# Two-particle self-consistency: sum rules, Mermin–Wagner behaviour and the pair pseudogap

A ladder sum adds up the repeated scattering of two electrons. For an attraction of strength $u$ it gives a pair response $\chi_0/(1-u\chi_0)$, where $\chi_0$ is the response of free electrons, and this diverges when $u\chi_0$ reaches 1. The two-particle self-consistent (TPSC) method keeps the ladder form but replaces $u$ by an effective coupling fixed by a sum rule. We derive the method for electrons in a plane, show that the sum rule prevents the divergence at every nonzero temperature, and find when the remaining fluctuations split the single-electron spectral peak.

## 1. Model and conventions

Take one band on an infinite square lattice, with nearest-neighbour hopping $t>0$ and on-site attraction $u>0$. This is the attractive Hubbard model:

$$H=-t\sum_{\langle ij\rangle,\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right)-\mu\sum_{i,\sigma}n_{i\sigma}-u\sum_i n_{i\uparrow}n_{i\downarrow}.\tag{1}$$

Here $c_{i\sigma}$ removes an electron of spin $\sigma$ from site $i$, $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$, and $\mu$ is the chemical potential. We set $\hbar$, $k_B$ and the lattice spacing to 1, so the temperature $T>0$ is an energy and lengths are counted in lattice spacings. The state is uniform and unpolarised, with $n$ electrons per site and $s=n/2$ per spin, where $0<s<1$. The **double occupancy** $d=\langle n_{i\uparrow}n_{i\downarrow}\rangle$ is the probability that a site holds two electrons.

Thermal correlation functions depend on an imaginary time $\tau$ between 0 and $1/T$. Their Fourier components lie at the Matsubara frequencies: odd multiples $\omega$ of $\pi T$ for electrons, and even multiples $\nu$ for pairs. We write $k=(\mathbf k,i\omega)$, $q=(\mathbf q,i\nu)$ and

$$\sum_q\equiv T\sum_\nu\int\frac{d^2q}{(2\pi)^2},$$

with the integral over the Brillouin zone, and likewise for $k$. This is the large-$N$ limit of $(T/N)\sum_{\nu,\mathbf q}$ on $N$ sites.

The Green's function is $G(1,2)=-\langle\mathcal T c_\uparrow(1)c^\dagger_\uparrow(2)\rangle$, where each label stands for a site and a time and $\mathcal T$ orders the times. For free electrons

$$G_0(k)=\frac{1}{i\omega-\varepsilon_{\mathbf k}},\qquad \varepsilon_{\mathbf k}=-2t(\cos k_x+\cos k_y)-\mu_0,$$

with $\mu_0$ chosen to give the filling $s$.

## 2. The pair sum rule

The operator $\Delta_i=c_{i\downarrow}c_{i\uparrow}$ removes a pair from site $i$. Add a weak source $-\sum_i(\eta_i\Delta_i^\dagger+\eta_i^*\Delta_i)$ to $H$. Linear response theory gives $\langle\Delta\rangle=\chi_p\eta$ for each Fourier component, with the pair susceptibility

$$\chi_p(q)=\sum_{\mathbf r}\int_0^{1/T}d\tau\,e^{i\nu\tau-i\mathbf q\cdot\mathbf r}\,\langle\Delta_{\mathbf r}(\tau)\Delta^\dagger_{\mathbf 0}(0)\rangle.\tag{2}$$

Summing over all $q$ inverts the transform at equal sites and equal times. A factor $e^{i\nu0^+}$ selects the operator order $\Delta^\dagger\Delta$, which equals $n_\uparrow n_\downarrow$ by the anticommutation rules. Therefore

$$\sum_q e^{i\nu0^+}\chi_p(q)=d.\tag{3}$$

The total weight of pair fluctuations is thus a probability, and it cannot exceed $s$.

For free electrons, Wick's theorem splits the average in (2) into one propagator for each spin, giving $G_0(\mathbf r,\tau)^2$. The two spins are independent, so their double occupancy is $s^2$:

$$\chi_0(q)=\sum_k G_0(k)\,G_0(q-k),\qquad \sum_q e^{i\nu0^+}\chi_0(q)=s^2.\tag{4}$$

## 3. The effective coupling

The interaction enters the equation of motion of an electron through the commutator

$$[c_\uparrow,-u\,n_\uparrow n_\downarrow]=-u\,n_\downarrow c_\uparrow=-u\,c^\dagger_\downarrow\Delta.$$

Hartree–Fock theory replaces two of the three operators on the right by their average. TPSC does the same with an adjustable strength.

**Premise 1 (local factorisation).** In the presence of the source we replace

$$u\,n_\downarrow c_\uparrow\;\to\;u_p\left(s\,c_\uparrow+\langle\Delta\rangle\,c^\dagger_\downarrow\right),$$

and correspondingly for the other spin. The coupling $u_p$ is fixed by requiring that both sides have the same average when multiplied from the right by $c^\dagger_\uparrow$ at the same site and time. The double occupancy in that condition is the one given by (3).

The left side gives $u\langle n_\downarrow(1-n_\uparrow)\rangle=u(s-d)$. The right side gives $u_p[s(1-s)-|\langle\Delta\rangle|^2]$. A change in the overall phase of $\eta$ leaves $s$, $d$ and $|\langle\Delta\rangle|^2$ unchanged, so none of them has a term linear in the source. To linear order, then,

$$u_p=u\,\frac{s-d}{s(1-s)}.\tag{5}$$

The term $u_ps\,c_\uparrow$ shifts all levels equally and is absorbed in $\mu_0$. Since $[c_\uparrow,\Delta^\dagger]=c^\dagger_\downarrow$, the other term acts as an additional source $u_p\langle\Delta\rangle$. The electrons respond as free particles to the total source, so $\langle\Delta\rangle=\chi_0(\eta+u_p\langle\Delta\rangle)$ and

$$\chi_p(q)=\frac{\chi_0(q)}{1-u_p\chi_0(q)}.\tag{6}$$

Equations (3), (5) and (6) determine $d$ and $u_p$ together. To combine them, rewrite (5) as $d-s^2=s(1-s)(1-u_p/u)$ and subtract the free sum rule (4) from (3):

$$s(1-s)\left(1-\frac{u_p}{u}\right)=S(u_p),\qquad S(u_p)=\sum_q\frac{u_p\chi_0(q)^2}{1-u_p\chi_0(q)}.\tag{7}$$

Integration by parts in $\tau$ shows that $\chi_0$ falls at least as fast as $1/\nu$. The terms of $S$ therefore fall at least as fast as $1/\nu^2$, and the convergence factor can be dropped.

### The spin-channel form

For a repulsion $+U\,n_\uparrow n_\downarrow$, the corresponding replacement is $U n_\downarrow c_\uparrow\to U_{sp}\langle n_\downarrow\rangle c_\uparrow$, matched with $c^\dagger_\uparrow$ on the left. Let a field $h$ couple to the moment $M=n_\uparrow-n_\downarrow$ through $-hM$. Spin-flip symmetry leaves $U_{sp}$ unchanged to first order in $h$. Because $\langle n_{\uparrow,\downarrow}\rangle=(n\pm\langle M\rangle)/2$, the electrons see the total field $h+U_{sp}\langle M\rangle/2$.

Let $\chi_0^{sp}$ be the free response of $M$, with both spins included. The Pauli principle, $n_\sigma^2=n_\sigma$, gives $M^2=n_\uparrow+n_\downarrow-2n_\uparrow n_\downarrow$, and hence

$$\chi_{sp}=\frac{\chi_0^{sp}}{1-\tfrac12U_{sp}\chi_0^{sp}},\qquad \sum_q\chi_{sp}=n-2d,\qquad U_{sp}=\frac{U\,d}{\langle n_\uparrow\rangle\langle n_\downarrow\rangle}.\tag{8}$$

Exchanging particles and holes for one spin, $n_\uparrow\to1-n_\uparrow$, reverses the sign of the interaction and turns the expression for $U_{sp}$ into (5), with $U=u$. Equations (3), (5) and (6) are therefore the pair-channel analogue of (8). We continue in the pair channel.

## 4. Where the free response peaks

Since $\varepsilon_{\mathbf k}$ is even in $\mathbf k$, the function $G_0(\mathbf r,\tau)$ is real. Thus $\chi_0(q)$ is the Fourier transform of the non-negative function $G_0(\mathbf r,\tau)^2$, and its modulus is largest when all phase factors agree. The on-site and nearest-neighbour terms are nonzero, so any $q\ne0$ puts some contributions out of phase:

$$|\chi_0(q)|<\chi_0(0)\equiv\chi_*\qquad(q\neq0).\tag{9}$$

As $u_p$ increases, the denominator of (6) therefore vanishes first at $\mathbf q=0$, $\nu=0$, when $u_p=1/\chi_*$. Using $G_0(-k)=G_0(k)^*$ in (4) and the partial-fraction series of the hyperbolic tangent gives

$$\chi_*=\int\frac{d^2k}{(2\pi)^2}f_1(\varepsilon_{\mathbf k}),\qquad f_1(\varepsilon)=T\sum_\omega\frac{1}{\omega^2+\varepsilon^2}=\frac{\tanh(\varepsilon/2T)}{2\varepsilon}.\tag{10}$$

At $T>0$, $G_0(k)$ is analytic in $\mathbf k$, so $G_0(\mathbf r,\tau)$ decays exponentially with distance and we may expand $e^{-i\mathbf q\cdot\mathbf r}$. Square symmetry removes the odd orders and makes the second order isotropic:

$$\chi_0(\mathbf q,0)=\chi_*-C\mathbf q^2+O(|\mathbf q|^4),\qquad C=\frac12\sum_{\mathbf r}\int_0^{1/T}d\tau\,r_x^2\,G_0(\mathbf r,\tau)^2>0.$$

Multiplication by $r_x$ corresponds to differentiation with respect to $k_x$. With the band velocity $v_x=\partial\varepsilon_{\mathbf k}/\partial k_x$ we have $|\partial G_0/\partial k_x|=|v_x|/(\omega^2+\varepsilon_{\mathbf k}^2)$, and Parseval's theorem yields

$$C=\frac12\int\frac{d^2k}{(2\pi)^2}\,v_x^2f_2(\varepsilon_{\mathbf k}),\qquad f_2(\varepsilon)=T\sum_\omega\frac{1}{(\omega^2+\varepsilon^2)^2}=-\frac{f_1'(\varepsilon)}{2\varepsilon}.\tag{11}$$

## 5. Mermin–Wagner behaviour

### The zero-frequency logarithm

For $\nu=0$ and small $\mathbf q$, the denominator of (6) is $1-u_p\chi_*+u_pC\mathbf q^2=u_pC(\mathbf q^2+\xi^{-2})$. This defines the **correlation length** $\xi$, the inverse width of the peak in $\chi_p$:

$$\xi^2=\frac{u_pC}{1-u_p\chi_*},\qquad\text{or}\qquad u_p=\frac{1}{\chi_*+C/\xi^2}.\tag{12}$$

The summand of $S$ then becomes $1/[\rho(\mathbf q^2+\xi^{-2})]$, where $\rho=C/\chi_*^2$ is an energy. Integrate it over a disc $|\mathbf q|<\Lambda$, with a fixed $\Lambda<\pi$:

$$\frac{T}{2\pi\rho}\int_0^\Lambda\frac{|\mathbf q|\,d|\mathbf q|}{\mathbf q^2+\xi^{-2}}=\frac{T}{4\pi\rho}\ln(1+\Lambda^2\xi^2).$$

Define the remainder $R$ as $S$ minus this term. At fixed $T$ it stays bounded as $\xi\to\infty$, for two reasons. First, for $\nu\neq0$ or outside the disc, (9) keeps the denominator away from zero, and the frequency sum converges. Second, inside the disc the omitted corrections are of order $\mathbf q^2/(\mathbf q^2+\xi^{-2})$ and $|\mathbf q|^4/(\mathbf q^2+\xi^{-2})^2$, and both ratios are at most 1. Equation (7) now reads

$$\frac{T}{4\pi\rho}\ln(1+\Lambda^2\xi^2)=w,\qquad w\equiv s(1-s)\left(1-\frac{u_p}{u}\right)-R.\tag{13}$$

The number $w$ is the part of the excess double occupancy $d-s^2$ carried by static, long-wavelength fluctuations.

### A unique solution with finite correlation length

For $0\le u_p<1/\chi_*$, (9) allows the expansion $S=\sum_{j\ge1}u_p^{\,j}\sum_q\chi_0^{\,j+1}$. Each coefficient is a repeated convolution of $G_0^2$, evaluated at the origin, and is therefore positive. So $S$ rises steadily from zero, and the logarithm drives it to infinity as $u_p\to1/\chi_*$.

The left side of (7) starts at $s(1-s)>0$ and falls linearly, reaching zero at $u_p=u$. The two sides therefore cross once in this interval, and the solution obeys

$$0<u_p<\min(u,1/\chi_*),\qquad s^2<d<s.$$

The correlation length is finite and the pair susceptibility does not diverge at any $T>0$. This agrees with the Mermin–Wagner theorem, which forbids the spontaneous breaking of a continuous symmetry at $T>0$ in two dimensions with short-range couplings. The symmetry here is the phase of $\Delta$.

The equations form a negative feedback loop. Stronger pair fluctuations raise $d$ through (3), a larger $d$ lowers $u_p$ through (5), and a smaller $u_p$ weakens the fluctuations through (6). The dimension enters through the radial integral: in three dimensions it would contain an extra factor $|\mathbf q|$ and stay finite as $\xi\to\infty$.

### Exponential growth

Solving (13) for $\xi$ gives

$$\xi=\frac1\Lambda\sqrt{e^{4\pi\rho w/T}-1}\;\simeq\;\frac1\Lambda\exp\!\left(\frac{2\pi\rho w}{T}\right)\qquad(\Lambda\xi\gg1).\tag{14}$$

The sum rule holds $T\ln(\Lambda\xi)$ at the finite value $2\pi\rho w$. Over a temperature range in which $\rho w$ is a positive constant, this is the law $\xi\propto\exp(\text{const}/T)$. In general $\rho$ and $w$ depend on $T$, and (12) and (13) are solved together at each temperature.

## 6. The electron self-energy

The self-energy $\Sigma$ collects the effect of the interaction on one electron. The commutator of Section 3, inserted in the equation of motion for $G$, gives

$$(\Sigma G)(1,2)=u\,\langle\mathcal T\,c^\dagger_\downarrow(1^+)\Delta(1)\,c^\dagger_\uparrow(2)\rangle.$$

The product on the left is a convolution over sites and times, and $1^+$ is infinitesimally later than 1. The average on the right is the linear response of $\langle\mathcal T c^\dagger_\downarrow(1^+)c^\dagger_\uparrow(2)\rangle$ to the source $\eta^*(1)$.

By Premise 1, a unit source at point 1 produces the total source $\delta(1,3)+u_p\chi_p(1,3)$ at point 3. By Wick's theorem, free electrons respond to a unit source at point 3 with $-G_0(3,1^+)G_0(3,2)$. Summing over the site and time of point 3,

$$(\Sigma G)(1,2)=-u\int d3\,\left[\delta(1,3)+u_p\chi_p(1,3)\right]G_0(3,1^+)\,G_0(3,2).$$

**Premise 2 (one-step self-energy).** We replace $G$ on the left by $G_0$.

The last propagator then cancels. With $G_0(1,1^+)=s$, Fourier transformation gives

$$\Sigma(k)=-us-u\,u_p\sum_q\chi_p(q)\,G_0(q-k).\tag{15}$$

**Premise 3 (static fluctuations).** In (15) we keep the $\nu=0$ term in its small-$\mathbf q$ form, $u_p\chi_p=\chi_*/[C(\mathbf q^2+\xi^{-2})]$, and integrate it over the whole plane. All other terms are treated as a constant, absorbed in $\mu$ so that the Fermi surface stays in place. We take $\mathbf k$ on that surface, at a point with speed $v_F\ne0$, and linearise the band: $\varepsilon_{\mathbf q-\mathbf k}=-v_Fq_\parallel$, where $q_\parallel$ is the component along the velocity at $\mathbf k$.

With the energy $g=u\chi_*/C$, this gives

$$\Sigma(i\omega)=gT\int\frac{d^2q}{(2\pi)^2}\,\frac{1}{\mathbf q^2+\xi^{-2}}\;\frac{1}{i\omega-v_Fq_\parallel}.$$

The integral over the perpendicular component is $\pi/\sqrt{q_\parallel^2+\xi^{-2}}$. The part of the last factor that is odd in $q_\parallel$ integrates to zero, leaving

$$\Sigma(i\omega)=-\frac{igT}{4\pi}\int_{-\infty}^{\infty}\frac{\omega\,dq_\parallel}{(\omega^2+v_F^2q_\parallel^2)\sqrt{q_\parallel^2+\xi^{-2}}}.$$

Put $\gamma=v_F/\xi$ and substitute $y=q_\parallel/\sqrt{q_\parallel^2+\xi^{-2}}$. The integral becomes $\int_{-1}^{1}\omega\,dy/[\omega^2+(\gamma^2-\omega^2)y^2]$, which is elementary. For $0<\omega<\gamma$,

$$\Sigma(i\omega)=-\frac{igT}{2\pi}\,\frac{\arccos(\omega/\gamma)}{\sqrt{\gamma^2-\omega^2}}.\tag{16}$$

For $\omega>\gamma$ the last fraction continues to $\operatorname{arcosh}(\omega/\gamma)/\sqrt{\omega^2-\gamma^2}$.

## 7. The pseudogap

### The thermal length

The lowest electron frequency is $\pi T$. All positive Matsubara frequencies therefore exceed $\gamma$ when $\xi$ exceeds the **thermal length**, which in ordinary units is

$$\xi_{\rm th}=\frac{\hbar v_F}{\pi k_BT}.\tag{17}$$

For $\xi\gg\xi_{\rm th}$ we can use $\operatorname{arcosh}z\simeq\ln2z$ in (16). Inserting the exponential form of (14) gives

$$\Sigma(i\omega)\simeq\frac{E_g^2}{i\omega},\qquad E_g^2=\frac{gT}{2\pi}\ln\frac{2\omega\xi}{v_F}=\frac{uw}{\chi_*}+\frac{gT}{2\pi}\ln\frac{2\omega}{v_F\Lambda}.\tag{18}$$

In the first term of $E_g^2$, the factor $T$ has cancelled against the explicit $1/T$ in $\ln(\Lambda\xi)\simeq2\pi\rho w/T$. For constant $E_g$, the propagator $1/(i\omega-E_g^2/i\omega)$ has poles at the energies $\pm E_g$. Up to the logarithm in $\omega$, the electron thus propagates as in a gapped state, although $\langle\Delta\rangle=0$.

### The spectrum at real energies

Continue $i\omega\to E+i0^+$, with $E$ measured from the Fermi level, and define $x=E/\gamma$. The identity $\arccos(-ix)=\pi/2+i\operatorname{arsinh}x$ turns (16) into

$$\Sigma(E)=\gamma\lambda\,\frac{\operatorname{arsinh}x-i\pi/2}{\sqrt{1+x^2}},\qquad \lambda=\frac{gT}{2\pi\gamma^2}=\frac{g}{2\pi^3T}\left(\frac{\xi}{\xi_{\rm th}}\right)^2.\tag{19}$$

The spectral function $A(E)=-\pi^{-1}\operatorname{Im}[E-\Sigma(E)]^{-1}$ is the energy distribution for adding or removing an electron of momentum $\mathbf k$. From (19),

$$A(E)=\frac{\lambda}{2\gamma}\,\frac{\sqrt{1+x^2}}{\left(x\sqrt{1+x^2}-\lambda\operatorname{arsinh}x\right)^2+\pi^2\lambda^2/4}.\tag{20}$$

At the Fermi level,

$$-\operatorname{Im}\Sigma(0)=\frac{g}{4\pi}\,\frac{\xi}{\xi_{\rm th}},\qquad A(0)=\frac4g\,\frac{\xi_{\rm th}}{\xi}.$$

At given $g$, the damping grows in proportion to $\xi/\xi_{\rm th}$, and the spectral weight at the Fermi level falls in inverse proportion.

We define a **pseudogap** as a local minimum of $A$ at $E=0$. Expanding (20),

$$\frac{A(E)}{A(0)}=1+\left[\frac12-\frac{4(1-\lambda)^2}{\pi^2\lambda^2}\right]x^2+O(x^4).$$

The bracket is positive when $|1/\lambda-1|<\pi/\sqrt8$. Since $\pi/\sqrt8>1$ and $\lambda>0$, this reduces to $\lambda>\lambda_c$, where $\lambda_c=1/(1+\pi/\sqrt8)$ equals 0.474. By (19), the pseudogap opens when

$$\xi>r_c\,\frac{\hbar v_F}{\pi k_BT},\qquad r_c=\sqrt{\frac{2\pi^3\lambda_c\,k_BT}{g}}.\tag{21}$$

Equations (7) and (12)–(14) hold for the model (1) at $T>0$ under Premise 1. Equations (16) and (18)–(21) require Premises 2 and 3 as well.

The single peak at the Fermi level splits in two as $\lambda$ grows, as the figure shows by plotting (20) as $\gamma A$ against $x=E/\gamma$, a form in which $\lambda$ is the only parameter. The peak is still sharp at $\lambda=1/4$ and has a flat top at the threshold $\lambda_c$, which equals 0.474. At $\lambda=1$ and $\lambda=3$ a pseudogap separates two maxima, which move apart on the scale of $\gamma$ as the minimum between them deepens.

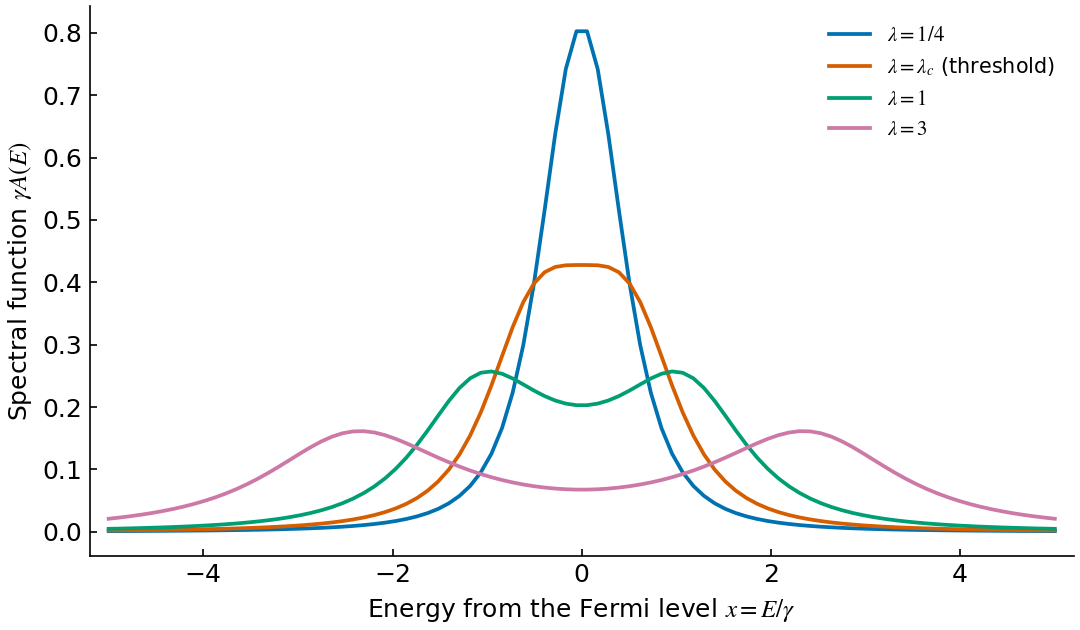

## 8. Numerical illustration

Take a model two-dimensional channel at half filling, so that $n=1$, $s=1/2$ and $\mu_0=0$. The assumed hopping is 100 meV and the assumed attraction is 400 meV. We close (13) with an assumed cutoff $\Lambda$ of 0.5 inverse lattice spacings and an assumed remainder $R=b\,u_p/t$, which vanishes with $u_p$ as $S$ does. The assumed coefficient $b$ is 0.05. All numbers below belong to this reduced model. The electron is taken at $\mathbf k=(\pi/2,\pi/2)$, where $v_F=2\sqrt2\,t$.

The zone integrals (10) and (11) become energy integrals over $|\varepsilon|<4t$:

$$\chi_*=\int D(\varepsilon)f_1(\varepsilon)\,d\varepsilon,\qquad C=\frac12\int\Phi(\varepsilon)f_2(\varepsilon)\,d\varepsilon.$$

Here $D$ is the square-lattice density of states per spin, and $\Phi$ is the same density weighted by $v_x^2$. Integration by parts in $k_x$ gives $\Phi'=-\varepsilon D/2$, with $\Phi=0$ at the band edges. In terms of the complete elliptic integrals $\mathcal K$ and $\mathcal E$ with parameter $p=1-(\varepsilon/4t)^2$,

$$D=\frac{\mathcal K(p)}{2\pi^2t},\qquad \Phi=\frac{4t}{\pi^2}\left[\mathcal E(p)-(1-p)\mathcal K(p)\right].$$

At each temperature we compute $\chi_*$ and $C$, insert (12) in (13), and solve for $\xi$. Equations (12), (5), (17) and (21) then give the other entries.

| Quantity | 300 K | 250 K | 200 K | 150 K |
|---|---|---|---|---|
| $u\chi_*$ | 1.80 | 1.96 | 2.16 | 2.44 |
| $tC$ | 0.303 | 0.443 | 0.701 | 1.26 |
| $u_p$ (meV) | 208 | 201 | 185 | 164 |
| $d$ | 0.370 | 0.375 | 0.384 | 0.398 |
| $2\pi\rho w$ (meV) | 15.5 | 28.1 | 63.3 | 140 |
| $\xi$ (lattice spacings) | 3.1 | 7.1 | 79 | 1.0 × 10⁵ |
| $\xi/\xi_{\rm th}$ | 0.88 | 1.7 | 15 | 1.5 × 10⁴ |
| $r_c$ | 1.13 | 1.20 | 1.28 | 1.40 |

In every column $u\chi_*>1$, so the ladder with the bare coupling has already passed its divergence. The self-consistent solution instead raises $d$ above the free value $1/4$, lowers the coupling and keeps $\xi$ finite. The energy $2\pi\rho w$ increases on cooling, so $\xi$ grows faster over this range than an exponential law with a fixed constant.

The threshold $r_c$ lies between 1 and 2 at all four temperatures, so in this model (21) amounts to $\xi\gtrsim\hbar v_F/(\pi k_BT)$. At 300 K the threshold is not reached, and the spectrum has a maximum at the Fermi level. At 250 K and at the two lower temperatures it has a pseudogap. At 200 K the maxima of (20) lie 55 meV on either side of the Fermi level, and $A(0)$ is 0.066 times their height, while the pair correlation length is still finite at 79 lattice spacings.